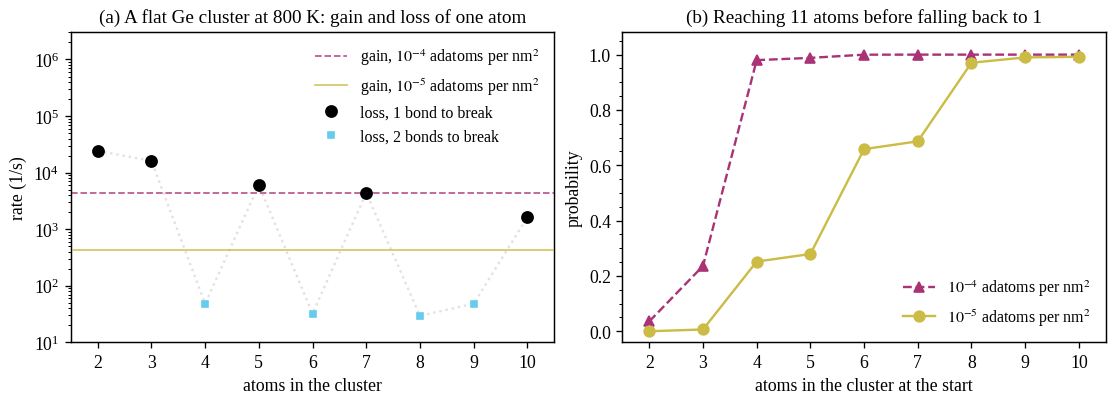

Follow one flat germanium cluster of four atoms at the lower adatom density, where the solid yellow line in (a) gives its rate of gain. The model is idealized: nearest-neighbour bonds of 0.60 eV on a square lattice, only the most compact shapes, and one capture number for all sizes.

1. **At four atoms, the cluster holds.** The blue square lies well below the yellow line, because the fourth atom closes a square and has two bonds to break. With a gain of about 430 s⁻¹ against a loss of about 50 s⁻¹, the next event is a capture nine times in ten.

2. **The fifth atom rarely stays.** It starts a new row with a single bond, and the loss jumps to about 6000 s⁻¹. The chance of capturing a sixth atom first is $430/6430\approx0.07$.

3. **The slow leak at four therefore counts.** Each visit to four leads on to six with probability $0.9\times0.07\approx0.06$ and down to three with probability 0.10. The cluster shuttles between four and five until one of these happens, so it reaches six first with probability $0.06/0.16\approx0.38$.

4. **Panel (b) confirms the count.** Multiply 0.38 by the height of the yellow circle at six, and you land close to the circle at four. Rescue after a fall to three adds almost nothing, as the circle there shows.

5. **At ten atoms, the situation is reversed.** Loss again exceeds gain, yet success is almost certain. A lost atom only returns the cluster to nine, and below that lies eight; both sit far under the yellow line. A cluster's fate depends on the sizes around it as well as on its own two rates.

6. **More adatoms move the point of no return.** Find where each curve in (b) crosses one half. The bonds are the same for both, so the critical size belongs to the cluster and its adatom density together.